The Brillouin condition in the CCSD(T) Lagrangian and the dipole moment of CO

Problem. The CCSD(T) gradient Lagrangian assumes a Hartree–Fock reference, f_ia = 0. (a) Show where this enters. (b) Drop it and derive the leading new energy term. (c) Find the effect on the dipole moment. (d) Evaluate it for a model of the π bonds of CO.

Conventions. The spin orbitals are real and orthonormal. Indices i, j, k, l are occupied in the determinant Φ, a, b, c, d are virtual, and p, q are general. All electrons are correlated and the basis is independent of the field. The energy denominators, the CCSD Jacobian and the orbital Hessian are nonsingular. In normal order,

H = E_ref + f_oo + f_vv + f_ov + V,

where f_ov holds the exciting and de-exciting parts of the Fock operator and V is the two-electron part. A field F adds −F times the dipole operator, whose one-electron elements are m_pq, and μ = −dE/dF at F = 0. T₁ and T₂ are the CCSD cluster operators, and P(i/jk) g_ijk = g_ijk − g_jik − g_kji.

Solution (a): where the assumption enters

With f_oo and f_vv diagonal, put D = f_ii + f_jj + f_kk − f_aa − f_bb − f_cc. The connected triples w and the disconnected triples u are defined by

D w_ijk^abc = ⟨Φ_ijk^abc|V T₂|Φ⟩,
D u_ijk^abc = ⟨Φ_ijk^abc|V T₁|Φ⟩ = P(i/jk) P(a/bc) t_i^a ⟨jk||bc⟩,   (1)

and the triples energy, summed over all six indices, is

E(T) = (1/36) Σ w D (w + u).   (2)

With the singles and doubles residuals r_ν = ⟨Φ_ν|exp(−T) H exp(T)|Φ⟩, T = T₁ + T₂, the Lagrangian is

L = E_CCSD + E(T) + Σ λ_ν r_ν + Σ z_ia f_ia.   (3)

Read D as the matrix of −(f_oo + f_vv) among the triples. Then (2) is invariant under occupied–occupied and virtual–virtual rotations, which therefore need no multipliers. Its variation is

δE(T) = (1/36) Σ [(2w + u) δ(Dw) + w δ(Du) − w δD (w + u)].   (4)

The first term gives the source ∂E(T)/∂t₂ of the Λ equations, and the second gives ∂E(T)/∂t₁. Varying the integrals in these two terms gives the triples part of the two-particle density Γ. The third term gives the one-particle contributions, to be symmetrised,

γ_ij(T) = −(1/12) Σ w_ikl^abc (w + u)_jkl^abc,
γ_ab(T) = (1/12) Σ w_ijk^acd (w + u)_ijk^bcd.   (5)

Let γ be the sum of (5) and the CCSD-form density, reference included, evaluated with these λ. Stationarity under occupied–virtual rotations fixes z. At fixed orbitals f_pq changes by −F m_pq, so

μ_relaxed = μ_nuc + Σ γ_pq m_pq + Σ z_ia m_ia.   (6)

The condition f_ia = 0 has entered twice: as the constraint multiplied by z, and through the absence of f_ov from (1) and (2).

Solution (b): the first correction

Count f_ov and V as first order. Then T₁ and T₂ begin at first order, and the de-excitation operator built from the λ is Λ = T₁† + T₂† to that order.

Add a cluster operator T₃. The exciting part of f_ov commutes with every cluster operator, and its de-exciting part turns T₂Φ into singles. Its term quadratic in T₂ reaches the triples at third order. The second-order triples equation is thus still the first line of (1), and T₃ has the amplitudes w.

The CCSD Lagrangian is stationary in its amplitudes and multipliers, so the leading energy change due to T₃ is ⟨Φ|Λ[H, T₃]|Φ⟩. V lowers the excitation rank by at most two, and f_ov by one. Three terms remain at fourth order:

⟨Φ|T₂† V T₃|Φ⟩ + ⟨Φ|T₁† V T₃|Φ⟩ + ⟨Φ|T₂† f_ov T₃|Φ⟩.   (7)

By (1), the first two make up (2). The third adds to Du the term

⟨Φ_ijk^abc|f_ov T₂|Φ⟩ = P(i/jk) P(a/bc) f_ia t_jk^bc.   (8)

Since w is antisymmetric, the nine permutations contribute equally, and 9/36 = 1/4. The correction is

ΔE = Σ_ia f_ia Δγ_ia,   Δγ_ia = (1/4) Σ_jkbc w_ijk^abc t_jk^bc.   (9)

Each pair ia is counted once. Like (2), it is evaluated with the converged CCSD amplitudes.

Solution (c): the dipole moment

Take Hartree–Fock orbitals at F = 0. There ΔE vanishes, and so do its derivatives with respect to the amplitudes, V and D, because each contains a factor f_ia. The λ and the densities (5) are unchanged. The derivative with respect to f_ia survives and equals Δγ_ia.

If the orbitals relax in the field, (9) joins the constraint in (3) as Σ (z_ia + Δγ_ia) f_ia. Orbital stationarity now fixes the sum in parentheses. Hence z shifts by −Δγ and the dipole moment (6) stays the same.

If the orbitals are held fixed, the constraint is absent and f_ia = −F m_ia. Then

μ_fixed = μ_nuc + Σ γ_pq m_pq + Δμ,   Δμ = Σ Δγ_ia m_ia.   (10)

With z taken from (6), the net effect of giving up the condition is

μ_fixed − μ_relaxed = Δμ − Σ z_ia m_ia.   (11)

For N orbitals, (9) is a sum over six indices, while forming w takes seven. The cost remains of order N⁷.

To compare Δμ with the other triples terms, insert the first-order amplitudes t_i^a = f_ia/D_i^a and t_jk^bc = ⟨jk||bc⟩/D_jk^bc, where D_i^a = f_ii − f_aa and D_jk^bc = D_j^b + D_k^c. Each term of Du becomes D_jk^bc t_i^a t_jk^bc, and its partner in (8) becomes D_i^a t_i^a t_jk^bc. Contracted with w, both give dipole terms of third order in V, whereas wDw is of fourth order. If all orbital gaps are equal, D_jk^bc = 2D_i^a. In the limit of weak V, Δμ is then one third of the fixed-orbital triples contribution.

Solution (d): a π model of CO

Place two electrons in each of two bonds, labelled 1 and 2. Each bond has one orbital on C at −ℓ/2 and one on O at +ℓ/2. With site occupations n and annihilators c, define for each bond

S_z = (n_O − n_C)/2,   S_x = (1/2) Σ_σ (c†_Cσ c_Oσ + c†_Oσ c_Cσ),

and take

H = Σ_bonds [−2βS_x − ηS_z + U(n_C↑ n_C↓ + n_O↑ n_O↓)] + K S_z1 S_z2.

The dipole operator is −eℓ(S_z1 + S_z2), with e the elementary charge. The nuclei and a rigid σ frame add a constant that cancels in differences. The assumed parameters are β = 5 eV, η = 10 eV, U = 6 eV, K = 5 eV and ℓ = 1.1 Å, so all results below belong to the model and not to the molecule. H conserves the spin of each bond, and three singlets per bond give nine states.

The occupied orbital of a bond is cos(θ/2) O + sin(θ/2) C, and the virtual one is −sin(θ/2) O + cos(θ/2) C. Then m_ia = (eℓ/2) sin θ, and the Brillouin condition reads

2f_ia = [η − (U + K) cos θ] sin θ − 2β cos θ = 0.

It gives cos θ = 0.450 and an orbital gap ε = 2β/sin θ = 11.2 eV.

Let A₁ and A₂ be the spin-summed occupied-to-virtual excitation operators of the bonds, and write

T₁ = t(A₁ + A₂),
T₂ = x(A₁² + A₂²)/2 + yA₁A₂,
T₃ = w(A₁²A₂ + A₁A₂²)/2.

The three CCSD equations r_ν = 0 give t = 0.0184, x = −0.0939 and y = −0.0295. There are four triply excited determinants, each with D = −3ε, and (1) becomes

Dw = sin θ cos θ [Kx + (2U + K)y],   Du = t(U + K) sin²θ/2.

Thus w = 0.0116, u = −0.00240 and E(T) = 4wD(w + u) = −0.0144 eV.

Each of the four spin-conserving single excitations within a bond is completed to a triple by one double of amplitude x or by either of two doubles of amplitude y. Therefore Δγ_ia = w(x + 2y) = −0.00178, and (10) gives

Δμ = 2eℓ sin θ · w(x + 2y) = −0.0168 debye.

The negative sign corresponds to a shift of electrons toward O. Solving the Λ and z equations gives the following correlation contributions, measured from the Hartree–Fock π dipole −2eℓ cos θ:

CCSD, fixed orbitals: 0.3622 debye
CCSD(T), fixed orbitals, without Δμ: 0.3492 debye
CCSD(T), fixed orbitals, with Δμ: 0.3324 debye
CCSD(T), relaxed orbitals: 0.3364 debye
Diagonalisation in the nine states: 0.3363 debye

At these interaction strengths Δμ makes up 56 % of the fixed-orbital triples contribution, and its magnitude is 5.0 % of the whole fixed-orbital correlation contribution. The orbital response is Σ z_ia m_ia = -0.0128 debye, so the net change (11) is -0.0040 debye. Including Δμ reduces the distance between the fixed-orbital CCSD(T) dipole and the diagonalisation result from 0.0129 to 0.0039 debye.

All four coupled-cluster dipoles meet the diagonalisation result μ_diag at K = 0, where the bonds are independent two-electron systems and CCSD is exact. The plot follows their deviations from μ_diag as K grows, with β = 5 eV, η = 10 eV, U = 6 eV and ℓ = 1.1 Å held fixed. At the assumed K = 5 eV, including Δμ carries the fixed-orbital CCSD(T) dipole from above μ_diag to a smaller distance below it, and the relaxed dipole lies closest.

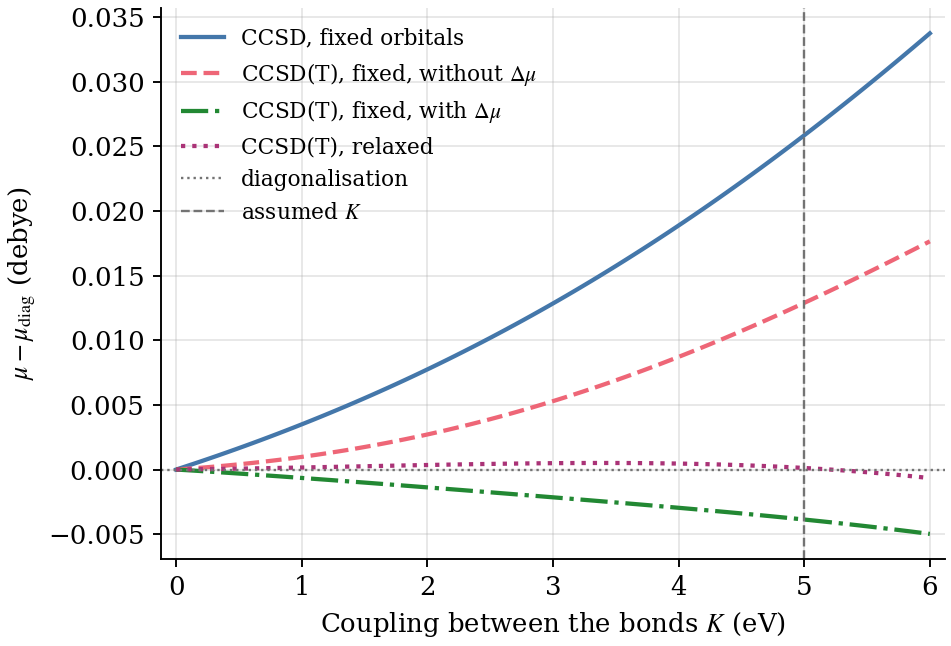

